# Steady oxide coverage of a hafnium target: one site, two states

A hafnium target sputtered in Ar/O₂ to deposit a gate dielectric receives two competing fluxes. Oxygen molecules turn bare metal into compound, and ions remove the compound. Under the premises below, the covered fraction of the target settles at

$$
\theta=\frac{2\alpha F}{2\alpha F+jY_c}. \tag{1}
$$

We derive this from a single surface site with two states, compare it with a general balance of oxygen atoms, and evaluate it for a model target.

## Conventions and premises

- $j$ is the ion flux, in ions per unit area and time. For singly charged ions with ion current density $J$, it is $j=J/e$, with $e$ the elementary charge.
- $F$ is the incident flux of O₂ **molecules**, each carrying two atoms.
- $\alpha$ is the probability that a molecule striking bare metal sticks.
- $Y_c$ is the number of oxygen **atoms** removed per ion from a fully covered surface.
- $n_s$ is the number of surface sites per unit area, each holding one Hf atom.

The model has four premises.

1. A site is either bare or covered by one HfO₂ unit. The compound is one layer thick.
2. A molecule that sticks on a bare site gives both atoms to that site and covers it. A molecule striking a covered site is reflected.
3. Ions remove the compound as whole HfO₂ units and expose bare metal. Sputtering a bare site exposes another bare site. No other process adds or removes oxygen.
4. The fluxes are uniform and constant. Events occur at random with constant rates, independently at different sites.

## Solving the single site

A site occupies an area $1/n_s$, so it receives $F/n_s$ molecules and $j/n_s$ ions per unit time. A fraction $\alpha$ of the molecules covers a bare site. Each removal of compound takes away two oxygen atoms, so an ion removes on average $Y_c/2$ units from covered surface. The covering rate $a$ and the clearing rate $b$ are therefore

$$
a=\frac{\alpha F}{n_s},\qquad b=\frac{jY_c}{2n_s}. \tag{2}
$$

Let $P$ be the probability that the site is covered. The probabilities of the two states obey

$$
\frac{d}{dt}\begin{pmatrix}1-P\\ P\end{pmatrix}
=\begin{pmatrix}-a& b\\ a&-b\end{pmatrix}
\begin{pmatrix}1-P\\ P\end{pmatrix}. \tag{3}
$$

The rate matrix has the characteristic polynomial $\lambda(\lambda+a+b)$. The eigenvalue $0$ belongs to the steady state, and the eigenvalue $-(a+b)$ sets the approach to it. The second row, $dP/dt=a(1-P)-bP$, has the solution

$$
P(t)=P_\infty+\left[P(0)-P_\infty\right]e^{-t/\tau},\qquad
P_\infty=\frac{a}{a+b},\qquad \tau=\frac{1}{a+b}. \tag{4}
$$

The site keeps switching in the steady state. It stays bare for a mean time $1/a$ and covered for a mean time $1/b$, and $P_\infty$ is the covered share of this cycle. Inserting the rates (2) cancels $n_s$:

$$
P_\infty=\frac{\alpha F}{\alpha F+jY_c/2}=\frac{2\alpha F}{2\alpha F+jY_c}.
$$

For a patch of $N$ independent sites, the number of covered sites follows a binomial distribution. The covered fraction has the mean $\theta=P_\infty$, which proves Eq. (1) for the model. Its standard deviation is $\sqrt{\theta(1-\theta)/N}$, at most $1/(2\sqrt N)$.

## Comparison with the general statement

Now take a compound with $z$ reactive atoms per metal atom, formed from a diatomic gas. The surface holds $zn_s\theta$ reactive atoms per unit area. Replace the site rules by two premises: uptake is proportional to the bare fraction $1-\theta$, and removal is proportional to the covered fraction $\theta$. Counting atoms gives

$$
zn_s\frac{d\theta}{dt}=2\alpha F(1-\theta)-jY_c\,\theta. \tag{5}
$$

Setting the left side to zero gives Eq. (1) for any $z$. The factor 2 counts the atoms in a gas molecule. At given $Y_c$, the stoichiometry and the site density enter the relaxation time but drop out of the steady coverage:

$$
\tau=\frac{zn_s}{2\alpha F+jY_c}. \tag{6}
$$

Multiplying the second row of Eq. (3) by $2n_s$ gives Eq. (5) with $z=2$. The single site thus reproduces both the steady state and the transient of the general balance for a dioxide.

A yield $Y_u$ quoted per ion in units MX$_z$, each holding one metal atom M and $z$ reactive atoms X, must be converted by $Y_c=zY_u$ before it is used in Eq. (1). For HfO₂, inserting $Y_u$ in place of $Y_c$ would halve the removal term.

## Numbers for a model target

Let the oxygen at the target be an ideal Maxwellian gas of molecular mass $m$, at temperature $T$ and at a partial pressure $p$ that is held fixed. Multiplying the number density $p/(k_BT)$ by the one-sided average of the normal velocity, $\sqrt{k_BT/(2\pi m)}$, gives

$$
F=\frac{p}{\sqrt{2\pi m k_BT}}.
$$

Equation (1) then becomes

$$
\theta=\frac{p}{p+p_{1/2}},\qquad
p_{1/2}=\frac{jY_c}{2\alpha}\sqrt{2\pi m k_BT}, \tag{7}
$$

where $p_{1/2}$ is the pressure of half coverage. Bare surface releases $Y_m$ metal atoms per ion and covered surface releases $Y_c/2$, so the mean hafnium yield is

$$
Y_{\mathrm{Hf}}=Y_m(1-\theta)+\frac{Y_c}{2}\,\theta. \tag{8}
$$

Take $J$ = 20 mA/cm², $T$ = 300 K and $m$ = 32 amu. The assumed parameters are $\alpha$ = 0.5, $Y_c$ = 0.1, $Y_m$ = 0.6 and $n_s$ = 10¹⁵ cm⁻². The results below belong to this model target and are not measured properties of hafnium.

The ion flux is 1.25 × 10¹⁷ cm⁻² s⁻¹, the clearing rate is $b$ = 6.24 s⁻¹, and $p_{1/2}$ = 0.00464 Pa.

| $p$ (Pa) | $a$ (s⁻¹) | Single site, $a/(a+b)$ | $\theta$ from Eq. (1) | $\tau$ (ms) | $Y_{\mathrm{Hf}}$ |
|---|---|---|---|---|---|
| 0.001 | 1.34 | 0.177 | 0.177 | 132 | 0.503 |
| 0.005 | 6.72 | 0.519 | 0.519 | 77.1 | 0.315 |
| 0.02 | 26.9 | 0.812 | 0.812 | 30.2 | 0.154 |
| 0.1 | 134 | 0.956 | 0.956 | 7.11 | 0.0744 |

From the first row to the last, the hafnium yield falls by a factor of 6.75. At 0.005 Pa, an initially bare target reaches a coverage of 0.377 after 0.1 s, on its way to 0.519. On a patch of 1 cm², the standard deviation of the steady coverage is at most 1.6 × 10⁻⁸.

Equation (7) shows that raising the coverage from 1/10 to 9/10 takes a pressure increase from $p_{1/2}/9$ to $9p_{1/2}$. At fixed yields, sticking coefficient and temperature, doubling both the ion current and the oxygen pressure leaves the coverage unchanged and, by Eq. (6), halves the relaxation time.

## Why the uptake premise is needed

Change the site so that it can hold 0, 1 or 2 oxygen atoms, with probabilities $P_0$, $P_1$ and $P_2$. A molecule still needs an empty site and fills it at rate $a$, but ions now remove the atoms one at a time, each at rate $b$. The steady state requires $aP_0=2bP_2=bP_1$, which gives

$$
(P_0,P_1,P_2)=\frac{(2b,\;2a,\;a)}{2b+3a}.
$$

The filled fraction of the oxygen positions is

$$
\theta_3=\frac{P_1+2P_2}{2}=\frac{2a}{2b+3a}.
$$

The removal flux is $2n_sb\,\theta_3=jY_c\theta_3$, of the same form as in Eq. (5). The uptake, however, is $2\alpha FP_0$, and $P_0=1-\theta_3-P_1/2$ is smaller than $1-\theta_3$, because half-filled sites have room for an atom but reject molecules. At $a=b$ this site gives a filling of 2/5 where Eq. (1) gives 1/2, and at large oxygen flux it tends to 2/3 where Eq. (1) tends to 1. The two-state site reproduces Eq. (1) because it satisfies both premises of the general balance: uptake proportional to $1-\theta$ and removal proportional to $\theta$.

The fillings $\theta$ and $\theta_3$ rise together at low oxygen pressure, where nearly every site is empty and both approach $a/b=p/p_{1/2}$. They are plotted against $p$ for the model target, with $J$ = 20 mA/cm², $T$ = 300 K, $\alpha$ = 0.5 and $Y_c$ = 0.1 held fixed. At $p_{1/2}$ = 0.00464 Pa the curves have already separated, and at higher pressure the two-state site approaches full coverage while the three-state site levels off at 2/3.

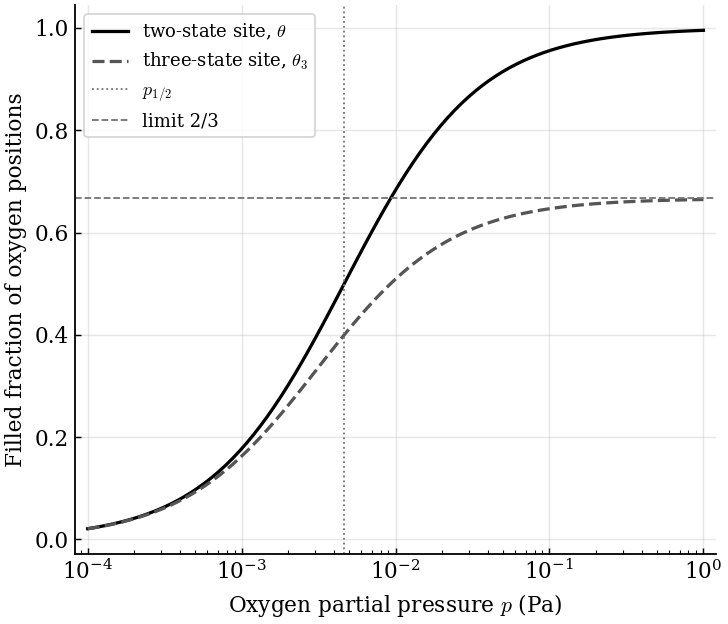

